\section*{Wigner's formula for the Clebsch--Gordan coefficients from the group projection integral}

The Clebsch--Gordan coefficients are the components of the states of definite total angular momentum in the product basis of two angular momenta. On this page we express a product of two such coefficients as an integral of three rotation matrices, evaluate the integral with one column of each matrix fixed, and obtain every coefficient as a single finite sum.

\subsection*{Premises and conventions}

Angular momenta are measured in units of $\hbar$. A multiplet $j$, with $2j$ a non-negative integer, has orthonormal states $|jm\rangle$, $m=-j,\dots,j$, whose relative phases are fixed by
\begin{equation}\label{eq:ladder}
J_z|jm\rangle=m|jm\rangle,\qquad
J_\pm|jm\rangle=\sqrt{(j\mp m)(j\pm m+1)}\,|j,m\pm1\rangle ,
\end{equation}
where $J_\pm=J_x\pm iJ_y$.

We couple two commuting angular momenta to $\mathbf J=\mathbf J_1+\mathbf J_2$. By the Clebsch--Gordan series, the product of the multiplets $j_1$ and $j_2$ contains each total angular momentum $J=|j_1-j_2|,\dots,j_1+j_2$ once. For these values of $J$ the combinations
\begin{equation}\label{eq:abn}
a=J+j_1-j_2,\qquad b=J-j_1+j_2,\qquad n=j_1+j_2-J
\end{equation}
are non-negative integers. We write $N=a+b+n=j_1+j_2+J$ and note that $a+n=2j_1$ and $b+n=2j_2$.

The coupled states $|JM\rangle$ also obey \eqref{eq:ladder}, and the coefficients are
\begin{equation}
C^{JM}_{m_1m_2}=\langle j_1m_1\,j_2m_2|JM\rangle .
\end{equation}
Since $J_z=J_{1z}+J_{2z}$, a coefficient vanishes unless $M=m_1+m_2$. The state $|JJ\rangle$ solves $J_+|JJ\rangle=0$, a linear system with real coefficients in the product basis, so we choose its components real. Lowering with $J_-$ then makes all the coefficients real. One overall sign remains for each $J$, and we fix it by the Condon--Shortley convention
\begin{equation}\label{eq:CS}
C^{JJ}_{j_1,\,J-j_1}>0 .
\end{equation}
Step 6 shows that this coefficient is non-zero, so that the convention can be imposed.

Rotations are active and are labelled by Euler angles, $U(R)=e^{-i\alpha J_z}e^{-i\beta J_y}e^{-i\gamma J_z}$. Their matrices are
\begin{equation}\label{eq:D}
D^j_{mm'}(R)=\langle jm|U(R)|jm'\rangle=e^{-im\alpha}\,d^j_{mm'}(\beta)\,e^{-im'\gamma},
\end{equation}
with $d^j_{mm'}(\beta)=\langle jm|e^{-i\beta J_y}|jm'\rangle$. To include half-integer $j$ we integrate over the group SU(2), whose normalised invariant measure is
\begin{equation}\label{eq:haar}
\int dR=\frac{1}{16\pi^2}\int_0^{2\pi}d\alpha\int_0^{\pi}\sin\beta\,d\beta\int_0^{4\pi}d\gamma .
\end{equation}
The $D^j$ are inequivalent irreducible unitary representations of this compact group, so Schur's orthogonality relations hold:
\begin{equation}\label{eq:schur}
\int dR\;D^{J}_{MM'}(R)^*\,D^{K}_{LL'}(R)=\frac{\delta_{JK}\,\delta_{ML}\,\delta_{M'L'}}{2J+1}.
\end{equation}

\subsection*{Step 1: the projection integral}

A rotation does not mix different multiplets. Because each total angular momentum occurs once, the rotation operator on the product space is
\begin{equation}
U(R)=\sum_{K,L,L'}|KL\rangle\,D^K_{LL'}(R)\,\langle KL'| .
\end{equation}
We multiply by $(2J+1)D^J_{MM'}(R)^*$ and integrate over the group. Equation \eqref{eq:schur} selects the term $K=J$, $L=M$, $L'=M'$:
\begin{equation}\label{eq:proj}
(2J+1)\int dR\;D^J_{MM'}(R)^*\,U(R)=|JM\rangle\langle JM'| .
\end{equation}
For $M=M'$ this operator is the projector on $|JM\rangle$.

Now take the matrix element of \eqref{eq:proj} between $\langle j_1m_1\,j_2m_2|$ and $|j_1m_1'\,j_2m_2'\rangle$. Since $\mathbf J_1$ and $\mathbf J_2$ commute, $U(R)$ is the product of the two separate rotations, and its matrix element factorises. On the right we obtain two real coefficients, so that
\begin{equation}\label{eq:three}
C^{JM}_{m_1m_2}\,C^{JM'}_{m_1'm_2'}=(2J+1)\int dR\;D^{J\,*}_{MM'}\,D^{j_1}_{m_1m_1'}\,D^{j_2}_{m_2m_2'} .
\end{equation}

\subsection*{Step 2: reduction to one angle}

From here on we take $M=m_1+m_2$ and $M'=m_1'+m_2'$. The phase factors supplied by \eqref{eq:D} then cancel, and the integrations over $\alpha$ and $\gamma$ give $8\pi^2$. The matrices $d^j$ are real, because $-iJ_y=(J_--J_+)/2$ has real matrix elements. With the normalisation \eqref{eq:haar} we are left with
\begin{equation}\label{eq:one}
C^{JM}_{m_1m_2}\,C^{JM'}_{m_1'm_2'}=\frac{2J+1}{2}\int_0^\pi d\beta\,\sin\beta\;d^{J}_{MM'}\,d^{j_1}_{m_1m_1'}\,d^{j_2}_{m_2m_2'} .
\end{equation}

\subsection*{Step 3: the reduced rotation matrices}

To find $d^j$ we represent the multiplet by homogeneous polynomials of degree $2j$ in two variables $u$ and $v$:
\begin{equation}\label{eq:mono}
|jm\rangle=\frac{u^{j+m}v^{j-m}}{\sqrt{(j+m)!\,(j-m)!}},\qquad
J_+=u\,\partial_v,\quad J_-=v\,\partial_u,\quad J_z=\tfrac12(u\,\partial_u-v\,\partial_v).
\end{equation}
Carrying out the derivatives reproduces \eqref{eq:ladder}, so this representation has the matrices we need. The generator $-iJ_y=\tfrac12(v\,\partial_u-u\,\partial_v)$ is a first-order differential operator, and its exponential therefore acts on a polynomial by substitution of the variables. The generator sends $u$ to $v/2$ and $v$ to $-u/2$, which exponentiates to
\begin{equation}
u\to cu+sv,\qquad v\to -su+cv,\qquad c=\cos\frac\beta2,\quad s=\sin\frac\beta2 .
\end{equation}
It follows that
\begin{equation}
e^{-i\beta J_y}|jm'\rangle=\frac{(cu+sv)^{j+m'}(-su+cv)^{j-m'}}{\sqrt{(j+m')!\,(j-m')!}} .
\end{equation}
The monomial $u^{j+m}v^{j-m}$ arises when we take $z$ factors $-su$ from the second bracket and $j+m-z$ factors $cu$ from the first. This can be done in $\binom{j-m'}{z}\binom{j+m'}{j+m-z}$ ways. Restoring the normalisation of $|jm\rangle$ gives
\begin{equation}\label{eq:d}
\begin{split}
d^j_{mm'}={}&\sqrt{(j+m)!\,(j-m)!\,(j+m')!\,(j-m')!}\\
&\times\sum_z\frac{(-1)^z\,c^{\,2j+m-m'-2z}\,s^{\,m'-m+2z}}{z!\,(j-m'-z)!\,(j+m-z)!\,(m'-m+z)!},
\end{split}
\end{equation}
where $z$ runs over the integers for which all four factorials in the denominator have non-negative arguments.

In the two extremal columns the sum has a single term. For $m'=j$ it is the term $z=0$, and for $m'=-j$ it is the term $z=j+m$:
\begin{equation}\label{eq:ext}
\begin{split}
d^j_{m,j}&=\sqrt{\frac{(2j)!}{(j+m)!\,(j-m)!}}\;c^{\,j+m}s^{\,j-m},\\
d^j_{m,-j}&=(-1)^{j+m}\sqrt{\frac{(2j)!}{(j+m)!\,(j-m)!}}\;c^{\,j-m}s^{\,j+m}.
\end{split}
\end{equation}

\subsection*{Step 4: the integral with extremal columns}

The primed projections in \eqref{eq:one} are at our disposal, and we choose
\begin{equation}
m_1'=j_1,\qquad m_2'=-j_2,\qquad M'=j_1-j_2 .
\end{equation}
This choice is admissible for every $J$ in the series, because $|j_1-j_2|\le J$. It reduces two of the three matrices to the single terms \eqref{eq:ext}. The second coefficient on the left of \eqref{eq:one} becomes a reference coefficient,
\begin{equation}
C_0=C^{J,\,j_1-j_2}_{j_1,\,-j_2},
\end{equation}
which is independent of $m_1$ and $m_2$.

Consider term $z$ of $d^J_{M,\,j_1-j_2}$, multiplied by $d^{j_1}_{m_1,j_1}\,d^{j_2}_{m_2,-j_2}$. Using $M=m_1+m_2$, we collect the exponents of $c$ and of $s$, in that order:
\begin{equation}
\begin{split}
(2J+M-j_1+j_2-2z)+(j_1+m_1)+(j_2-m_2)&=2p,\qquad p=J+j_2+m_1-z,\\
(j_1-j_2-M+2z)+(j_1-m_1)+(j_2+m_2)&=2q,\qquad q=j_1-m_1+z .
\end{split}
\end{equation}
Both $p$ and $q$ are non-negative integers, since $0\le z\le b$ implies $p\ge j_1+m_1$ and $q\ge j_1-m_1$. The substitution $t=s^2$ has $dt=\tfrac12\sin\beta\,d\beta$ and turns the integral into Euler's beta integral:
\begin{equation}\label{eq:beta}
\frac12\int_0^\pi d\beta\,\sin\beta\;c^{2p}s^{2q}=\int_0^1(1-t)^p\,t^q\,dt=\frac{p!\,q!}{(p+q+1)!} .
\end{equation}
The sum $p+q=N$ does not depend on $z$, so the denominator $(N+1)!$ comes out of the sum over $z$.

We gather the square roots that depend on the projections into
\begin{equation}\label{eq:W}
W=\sqrt{\frac{(J+M)!\,(J-M)!}{(j_1+m_1)!\,(j_1-m_1)!\,(j_2+m_2)!\,(j_2-m_2)!}},
\end{equation}
and the remaining terms, including the sign $(-1)^{j_2+m_2}$ from \eqref{eq:ext}, into
\begin{equation}\label{eq:S}
S=\sum_z\frac{(-1)^{j_2+m_2+z}\,(J+j_2+m_1-z)!\,(j_1-m_1+z)!}{z!\,(J-j_1+j_2-z)!\,(J+M-z)!\,(j_1-j_2-M+z)!} .
\end{equation}
The factor $(J+M')!\,(J-M')!$ in \eqref{eq:d} equals $a!\,b!$, and \eqref{eq:one} becomes
\begin{equation}\label{eq:prod}
C^{JM}_{m_1m_2}\,C_0=\frac{2J+1}{(N+1)!}\,\sqrt{(2j_1)!\,(2j_2)!\,a!\,b!}\;W\,S .
\end{equation}

\subsection*{Step 5: the magnitude of the reference coefficient}

Equation \eqref{eq:prod} holds in particular for $m_1=j_1$ and $m_2=-j_2$, where its left side is $C_0^2$. For these projections $W^2=a!\,b!/[(2j_1)!\,(2j_2)!]$, and the second factorial in the numerator of \eqref{eq:S} cancels one factor $z!$. Hence
\begin{equation}\label{eq:S0}
C_0^2=\frac{(2J+1)\,a!\,b!}{(N+1)!}\,S_0,\qquad
S_0=\sum_{z=0}^{\min(a,b)}\frac{(-1)^z\,(N-z)!}{z!\,(a-z)!\,(b-z)!} .
\end{equation}
Since $N-b=2j_1$, we can write this sum with binomial coefficients:
\begin{equation}
S_0=\frac{(2j_1)!}{a!}\sum_{z=0}^{a}(-1)^z\binom{a}{z}\binom{N-z}{2j_1} .
\end{equation}
Any terms with $z>b$ that we have added are zero, because they have $0\le N-z<2j_1$. The new sum is the coefficient of $x^{2j_1}$ in the polynomial
\begin{equation}
\sum_{z=0}^{a}(-1)^z\binom az(1+x)^{N-z}=(1+x)^{N-a}\,\bigl[(1+x)-1\bigr]^a=x^a(1+x)^{2j_2} .
\end{equation}
As $2j_1-a=n$, that coefficient is $\binom{2j_2}{n}=(2j_2)!/(n!\,b!)$. Therefore
\begin{equation}\label{eq:C0}
S_0=\frac{(2j_1)!\,(2j_2)!}{a!\,b!\,n!},\qquad
C_0^2=\frac{(2J+1)\,(2j_1)!\,(2j_2)!}{(N+1)!\;n!} .
\end{equation}
Thus $C_0$ is non-zero for every $J$ in the series, and we may divide \eqref{eq:prod} by it.

\subsection*{Step 6: the sign of the reference coefficient}

The operator \eqref{eq:proj} is unchanged when all states of the multiplet $J$ change sign, so the sign of $C_0$ has to come from \eqref{eq:CS}. Define $g_M=C^{JM}_{j_1,\,M-j_1}$ for $j_1-j_2\le M\le J$. At the lower end of this range $g_M$ is $C_0$, and at the upper end it is the coefficient in \eqref{eq:CS}.

We evaluate $\langle j_1j_1\,j_2,M-1-j_1|J_-|JM\rangle$ in two ways. Acting to the right, $J_-$ lowers $M$. Acting to the left, $J_{1-}+J_{2-}$ raises the projections in the bra, and the part $J_{1-}$ gives zero because $m_1=j_1$ is already maximal. Equation \eqref{eq:ladder} then yields
\begin{equation}\label{eq:rec}
\sqrt{(J+M)(J-M+1)}\;g_{M-1}=\sqrt{(j_1+j_2-M+1)(j_2-j_1+M)}\;g_M .
\end{equation}
For $j_1-j_2<M\le J$ all four factors under the roots are positive, so the $g_M$ are positive multiples of one another. Because $C_0\ne0$, the coefficient $g_J$ is non-zero, as \eqref{eq:CS} requires. Choosing it positive makes $C_0$ the positive root of \eqref{eq:C0}.

\subsection*{Result}

When we divide \eqref{eq:prod} by this root, the factors $(2j_1)!$ and $(2j_2)!$ cancel. The factorials of $a$, $b$, $n$ and $N+1$ combine into the triangle coefficient
\begin{equation}\label{eq:Delta}
\Delta=\sqrt{\frac{(J+j_1-j_2)!\,(J-j_1+j_2)!\,(j_1+j_2-J)!}{(j_1+j_2+J+1)!}} .
\end{equation}
We obtain $C^{JM}_{m_1m_2}=\sqrt{2J+1}\,\Delta\,W\,S$, which is Wigner's formula:
\begin{equation}\label{eq:wigner}
\begin{split}
\langle j_1m_1\,j_2m_2|JM\rangle={}&\delta_{M,m_1+m_2}\,\sqrt{2J+1}\;\Delta\,
\sqrt{\frac{(J+M)!\,(J-M)!}{(j_1+m_1)!\,(j_1-m_1)!\,(j_2+m_2)!\,(j_2-m_2)!}}\\
&\times\sum_z\frac{(-1)^{j_2+m_2+z}\,(J+j_2+m_1-z)!\,(j_1-m_1+z)!}{z!\,(J-j_1+j_2-z)!\,(J+M-z)!\,(j_1-j_2-M+z)!} .
\end{split}
\end{equation}
The sum runs over the integers
\begin{equation}\label{eq:range}
\max(0,\;M-j_1+j_2)\le z\le\min(J-j_1+j_2,\;J+M).
\end{equation}
The formula holds for integer or half-integer $j_1$ and $j_2$, for every $J$ in the Clebsch--Gordan series, and for the phase conventions \eqref{eq:ladder} and \eqref{eq:CS}. The $3j$ symbol follows from its definition:
\begin{equation}\label{eq:threej}
\begin{pmatrix}j_1&j_2&J\\ m_1&m_2&-M\end{pmatrix}
=\frac{(-1)^{j_1-j_2+M}}{\sqrt{2J+1}}\,C^{JM}_{m_1m_2} .
\end{equation}

For $M=J$ the range \eqref{eq:range} shrinks to the single value $z=b$, and the formula gives
\begin{equation}\label{eq:top}
C^{JJ}_{m_1m_2}=(-1)^{j_1-m_1}\sqrt{\frac{(2J+1)!\;n!}{(N+1)!\,a!\,b!}}\,
\sqrt{\frac{(j_1+m_1)!\,(j_2+m_2)!}{(j_1-m_1)!\,(j_2-m_2)!}} .
\end{equation}
This is positive at $m_1=j_1$, in agreement with \eqref{eq:CS}.

\subsection*{Illustration: the $F$ states of $^{27}$Al $3p\;{}^2P_{3/2}$}

We take the nuclear spin $I=5/2$ and the electronic angular momentum $J_e=3/2$ as given, and work in the product space of these two multiplets. The total angular momentum $\mathbf F=\mathbf I+\mathbf J_e$ has $F=1,2,3,4$. We put the nucleus first, so that $j_1=I$, $j_2=J_e$ and $J=F$, with projections $m_I$, $m_e$ and $M_F$. All signs below refer to this order. The subspace $M_F=1$ contains four product states and one state of each $F$.

Take first $F=2$ and $m_I=m_e=1/2$. Here $a=3$, $b=1$, $n=2$ and $N=6$, so that $\Delta^2=1/420$ and $W=1/2$. The range \eqref{eq:range} contains $z=0$ and $z=1$, and $(-1)^{j_2+m_2}=+1$. The sum is
\begin{equation}
S=\frac{4!\,2!}{0!\,1!\,3!\,0!}-\frac{3!\,3!}{1!\,0!\,2!\,1!}=8-18=-10,
\end{equation}
and the coefficient is
\begin{equation}
\bigl\langle\tfrac52\,\tfrac12\;\tfrac32\,\tfrac12\big|2\,1\bigr\rangle=\sqrt5\;\Delta\,W\,S=-0.5455 .
\end{equation}
The same calculation for the other entries gives the whole block $M_F=1$:
\begin{center}
\begin{tabular}{rr|rrrr}
$m_I$ & $m_e$ & $F=1$ & $F=2$ & $F=3$ & $F=4$\\ \hline
$5/2$ & $-3/2$ & $0.7071$ & $0.5976$ & $0.3536$ & $0.1336$\\
$3/2$ & $-1/2$ & $-0.5477$ & $0.1543$ & $0.6390$ & $0.5175$\\
$1/2$ & $1/2$ & $0.3873$ & $-0.5455$ & $-0.1291$ & $0.7319$\\
$-1/2$ & $3/2$ & $-0.2236$ & $0.5669$ & $-0.6708$ & $0.4226$
\end{tabular}
\end{center}
Because $M_F=I-J_e$, the first row consists of the reference coefficients $C_0$, the positive roots of \eqref{eq:C0}. The first column has $M_F=F$ and is an instance of \eqref{eq:top}.

How do the signs in the column $F=2$ arise from the projection integral? The figure shows the integrand of \eqref{eq:one}, $\tfrac52\sin\beta\;d^{2}_{11}\,d^{5/2}_{m_I,5/2}\,d^{3/2}_{m_e,-3/2}$, for the four rows of the table; the signed area under each curve is the entry in that column times $C_0=0.5976$. Every curve starts with the sign $(-1)^{J_e+m_e}$ and reverses it at the node $\beta=\pi/3$ of $d^2_{11}$, and since the area before the node dominates only in the first row, the signs are $+,+,-,+$.

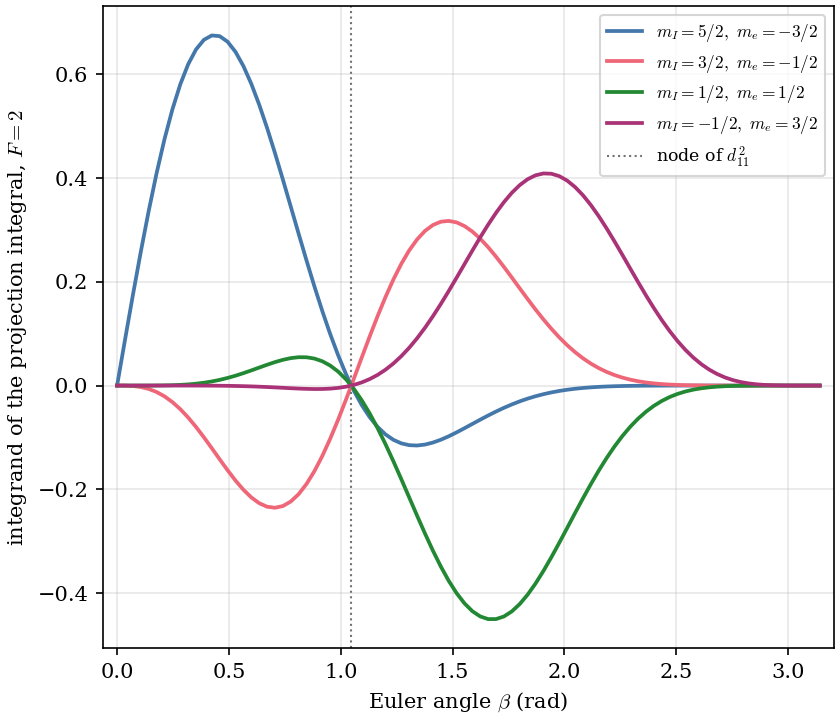

The four columns are orthonormal. They are also eigenvectors of the matrix of
\begin{equation}
\mathbf F^2=\mathbf I^2+\mathbf J_e^2+2I_zJ_{ez}+I_+J_{e-}+I_-J_{e+},
\end{equation}
built in this subspace directly from \eqref{eq:ladder}. Its eigenvalues are 2, 6, 12 and 20, which are the four values of $F(F+1)$.

By the Born rule, the squares of the entries in a column are the probabilities of the pairs $(m_I,m_e)$ in that coupled state. In the state $|F=2,M_F=1\rangle$ a measurement of the electronic projection therefore gives $m_e=1/2$ with probability 0.2976. Weighting the four values of $m_e$ with their probabilities gives $\langle J_{ez}\rangle=0.0833$, and the nucleus carries the remainder of $M_F=1$, namely $\langle I_z\rangle=0.9167$.